# Angular etch law from one eroded silicon corner

**Problem.** I etch a model silicon step in Cl₂/Ar under uniform vertical flux. The solid initially fills $x>0$, $z<0$: a square convex corner with an infinitely tall wall. I assume that the surface $z=h(x,t)$ descends at a continuous, bounded rate $H(p)$ set by the local slope $p=\partial_xh=\tan\theta\ge0$, where $\theta$ is the angle of incidence from the normal.

After $\tau$ = 30 s, my made-up readings of the depth loss $d=-h$ follow

$$d(x)=\begin{cases}D-p_mx+x^2/2L,&0\le x\le x_1,\\ d_0,&x\ge x_1,\end{cases}$$

with $D$ = 180 nm, $d_0$ = 120 nm, $L$ = 40 nm and $p_m$ = 2. The parabola first reaches $d_0$ at $x_1$. What can I learn about $H$ and the normal speed $V=H\cos\theta$ at slopes 0.5, 1.5 and 3?

**From law to profile.** The surface obeys $\partial_th+H(\partial_xh)=0$. I take the viscosity solution, the limit $\epsilon\to0^+$ with $\epsilon\,\partial_x^2h$ on the right.

A wall of finite slope $P$ starts as $h=\min_{0\le p\le P}px$. For such concave Lipschitz data and continuous $H$, Hopf's formula gives the lower envelope of the moving planes, $h=\min_{0\le p\le P}[px-tH(p)]$. Letting $P\to\infty$ at $s=x/t>0$, I get

$$d=t\,g(s),\qquad g(s)=\max_{p\ge0}[H(p)-ps],$$

with the limit $g(0)=\sup H$.

**From profile to law.** A line $a+ps$ with $s\ge0$ lies on or above $H$ precisely when $a\ge g(s)$. Hence

$$G(p)=\inf_{s\ge0}[g(s)+ps]=\frac1\tau\inf_{x\ge0}[d(x)+px]$$

is the lower envelope of all such lines: nondecreasing, concave and at least $H$. Any other nondecreasing concave majorant has one of these lines as its support at each $p>0$, so it cannot lie below $G$; also $G(0)=g(\infty)=H(0)$. Thus I recover the least nondecreasing concave majorant of $H$.

Where $d$ is differentiable at $x>0$, the maximizing line $\tau H(p)-px$ is its tangent. Then $p=-d'(x)$ and $\tau H(p)=d+px$, so $H=G$ at every slope present on the smooth parts of the profile.

**Numbers.** On the parabola $p=p_m-x/L$. Setting $d=d_0$ gives

$$p_1=\sqrt{p_m^2-2(D-d_0)/L},\qquad x_1=L(p_m-p_1).$$

The slope therefore jumps from $p_1$ = 1 to zero at $x_1$ = 40 nm. The minimum of $d+px$ lies at $x_1$, $L(p_m-p)$ or $0$, respectively, in the three ranges of

$$\tau G(p)=\begin{cases}d_0+px_1,&0\le p\le p_1,\\ D-L(p_m-p)^2/2,&p_1\le p\le p_m,\\ D,&p\ge p_m.\end{cases}$$

The corner fixes $H(0)=d_0/\tau$ = 4 nm/s and, with the endpoints by continuity, the whole law from 45° to 63.4°, where it reaches its maximum $D/\tau$ = 6 nm/s.

To show that the other slopes remain undetermined, I construct a second law:

$$H_2=\begin{cases}G-(px_1/\tau)(1-p/p_1)^2,&0\le p\le p_1,\\ G,&p_1\le p\le p_m,\\ G\,e^{-(p-p_m)^2},&p\ge p_m.\end{cases}$$

It nowhere exceeds $G$ and equals it at $p=0$ and on $p_1\le p\le p_m$. For each $s$, at least one of these slopes maximizes $G(p)-ps$, so $H_2$ and $G$ carve the same corner.

The slope $p$ varies in the plot, where I compare $G$ and $H_2$ for the same profile, read after $\tau$ = 30 s. The two laws coincide at $p=0$ and between $p_1$ = 1 and $p_m$ = 2, where the corner fixes the rate. At all other slopes $H_2$ lies below the bound $G$: it dips slightly for $0<p<p_1$ and falls toward zero beyond $p_m$, while $G$ stays at 6 nm/s.

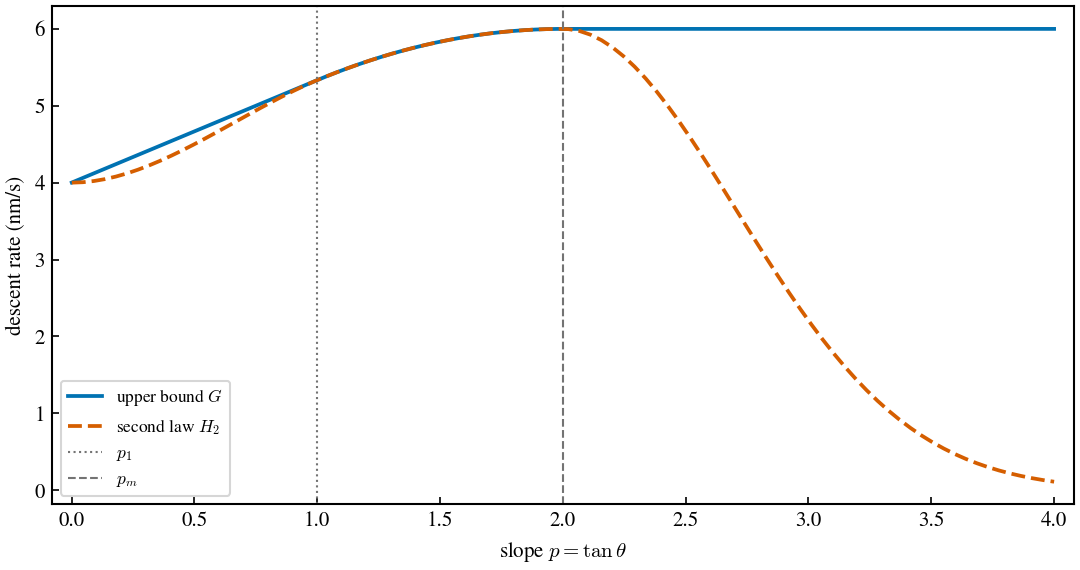

| $p$ | $\theta$ | $G$ (nm/s) | $H_2$ (nm/s) | $G\cos\theta$ (nm/s) |
|---|---|---|---|---|
| 0.5 | 26.6° | 4.67 | 4.50 | 4.17 |
| 1.5 | 56.3° | 5.83 | 5.83 | 3.24 |
| 3 | 71.6° | 6 | 2.21 | 1.90 |

At 56.3° I have determined the model's rates: $H$ = 5.83 nm/s and $V$ = 3.24 nm/s. At 26.6° and 71.6° I have upper bounds, $V\le$ 4.17 nm/s and $V\le$ 1.90 nm/s, respectively.